# Threshold recovery from a tunnelling front: a two-sheet model

**Premises**

- The cell is an n-channel NAND floating-gate cell, treated in one dimension. Programming ends at $t=0$.
- Depth $x$ runs from the silicon ($x=0$) to the floating gate ($x=t_{ox}$). The tunnel oxide has absolute permittivity $\varepsilon$.
- $C_{pp}$ is the capacitance between floating gate and control gate per unit channel area. The floating-gate charge $Q_F$ per unit area is fixed.
- At $t=0$ the tunnel oxide holds trapped electrons of uniform density $n$. An electron at depth $x$ leaves for the silicon at $t=T_0e^{2kx}$, with $k$ and $T_0$ constant. There is no recapture.
- Threshold $V_T$ is the control-gate voltage at a fixed silicon surface potential and fixed silicon charge. $q>0$ is the elementary charge.

The emptied region therefore ends at a sharp front,

$$x(t)=\frac{\ln(t/T_0)}{2k},\qquad x_i=x(t_i).$$

**Weight of one sheet**

Put $N$ electrons per unit area at depth $x$. Count the displacement $D$ as positive from gate to silicon.

- Below the sheet, $D=D_s$, fixed by the threshold condition.
- Between sheet and floating gate, $D=D_s+qN$.
- Above the floating gate, $D=D_s+qN-Q_F$.

The sheet thus adds $qN(t_{ox}-x)/\varepsilon$ to the voltage across the tunnel oxide and $qN/C_{pp}$ to the voltage between the gates. Its removal lowers $V_T$ by

$$qN\,w(x),\qquad w(x)=\frac{t_{ox}-x}{\varepsilon}+\frac1{C_{pp}}.$$

**General statement**

Between $t_1$ and $t_2$ the front empties $x_1<x<x_2$. Integrating $qn\,w(x)$ over this layer gives the lowering

$$\Delta V=qn(x_2-x_1)\left\{\frac{t_{ox}-\tfrac12(x_1+x_2)}{\varepsilon}+\frac1{C_{pp}}\right\}.$$

**Smallest model**

One sheet at the midpoint of the layer gives the total $\Delta V$, but in a single step. The uniform layer recovers in both halves of the logarithmic time window, so at least two sheets are needed to reproduce both halves.

Split the window at $t_m=\sqrt{t_1t_2}$, where the front is at $x_m=(x_1+x_2)/2$. Replace each half-layer by a sheet at its centre:

$$N=\frac{n(x_2-x_1)}2,\qquad x_a=\frac{3x_1+x_2}4,\qquad x_b=\frac{x_1+3x_2}4.$$

The sheets empty at

$$t_a=t_1^{3/4}t_2^{1/4},\qquad t_b=t_1^{1/4}t_2^{3/4},$$

one in each half of the window. The two steps are

$$\Delta V_a=qN\,w(x_a),\qquad \Delta V_b=qN\,w(x_b).$$

Since $w$ is linear in $x$ and $x_a+x_b=x_1+x_2$,

$$\Delta V_a+\Delta V_b=2qN\,w\!\left(\frac{x_1+x_2}2\right)=\Delta V.$$

The same linearity makes each step equal to the recovery of its own half-layer. The two-sheet model and the uniform layer therefore agree at $t_1$, $t_m$ and $t_2$. The steps differ by

$$\Delta V_a-\Delta V_b=\frac{qn(x_2-x_1)^2}{4\varepsilon}.$$

**Numbers**

The window runs from 0.001 s to 1000 s. Assumed model parameters:

- $t_{ox}$ = 8 nm, relative permittivity 3.9
- $C_{pp}$ = 0.003 F/m²
- $n$ = 10¹⁸ cm⁻³
- $k$ = 5 nm⁻¹, $T_0$ = 10⁻¹³ s

Results for this model cell:

- Front: $x_1$ = 2.30 nm and $x_2$ = 3.68 nm, both inside the oxide.
- Each sheet: $N$ = 6.91 × 10¹⁰ cm⁻².
- Sheet a: depth 2.65 nm, empties at 0.0316 s, step 54.04 mV.
- Sheet b: depth 3.34 nm, empties at 31.6 s, step 51.83 mV.
- General statement up to $t_m$ = 1 s: 54.04 mV.
- General statement up to $t_2$: 105.9 mV. Sum of the two steps: 105.9 mV.

**Why the recovery is logarithmic**

With $\ell=\ln(t/t_1)$, the front has advanced by $\ell/(2k)$, and the general statement becomes

$$\Delta V(t)=\frac{qn}{2k}\,\ell\left[w(x_1)-\frac{\ell}{4k\varepsilon}\right].$$

The first term is linear in $\ln t$. The second lowers the slope, because deeper electrons have a smaller weight $w$. The two unequal steps show this same decrease.

The step from one sheet to two is what reproduces recovery in both halves of the window: the plot shows the lowering $\Delta V$ since $t_1$ for the uniform layer and for both sheet models, with a sharp front and the parameters of the model cell held fixed ($t_{ox}$ = 8 nm, $n$ = 10¹⁸ cm⁻³). The single sheet puts the whole recovery at $t_m$ = 1 s, whereas the two-sheet staircase has one step in each half and meets the uniform-layer curve at $t_m$ and again at $t_2$.

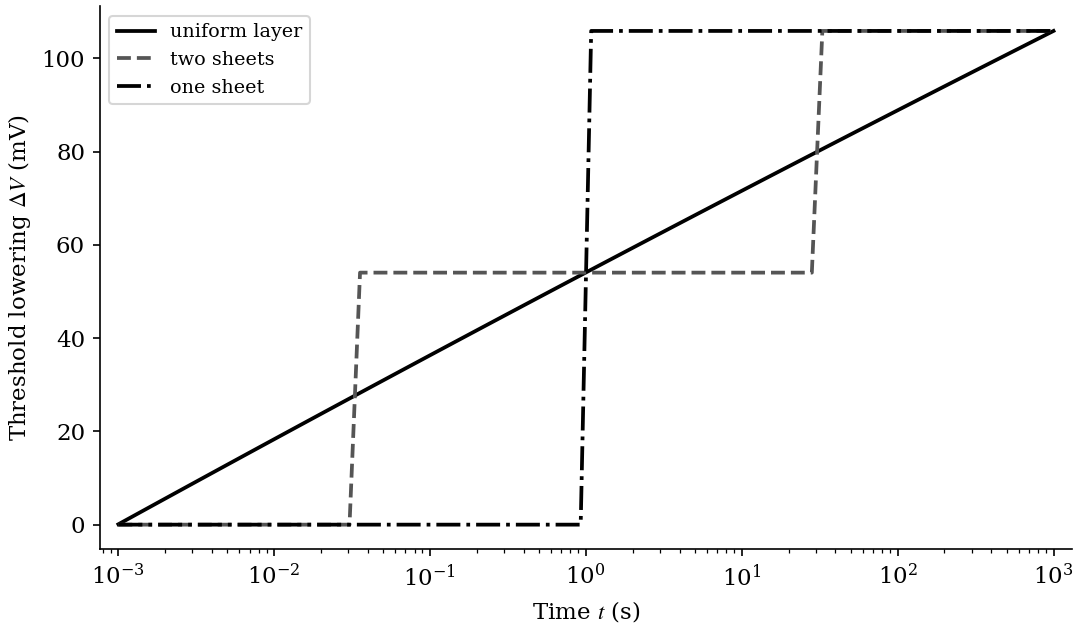

**Random escape**

Now let $T(x)=T_0e^{2kx}$ be the mean life of an exponential decay, so that a fraction $e^{-t/T(x)}$ remains. Put $u=t/T(x)$ and extend the range of $u$ to $0<u<\infty$. Then

$$\frac{d\,\Delta V}{d\ln t}=\frac{qn}{2k}\int_0^\infty e^{-u}\,w\!\left(x(t)-\frac{\ln u}{2k}\right)du=\frac{qn}{2k}\,w\!\left(x(t)+\frac{\gamma}{2k}\right),$$

because $\int_0^\infty e^{-u}\ln u\,du=-\gamma$, with $\gamma$ Euler's constant. The general statement keeps its form, with both $x_i$ increased by $\gamma/(2k)$. This reduces the recovery by $qn(x_2-x_1)\gamma/(2k\varepsilon)$, here 0.370 mV.

For the same parameters, numerical integration over the finite oxide $0<x<t_{ox}$ gives 105.5 mV; the shifted formula gives 105.5 mV.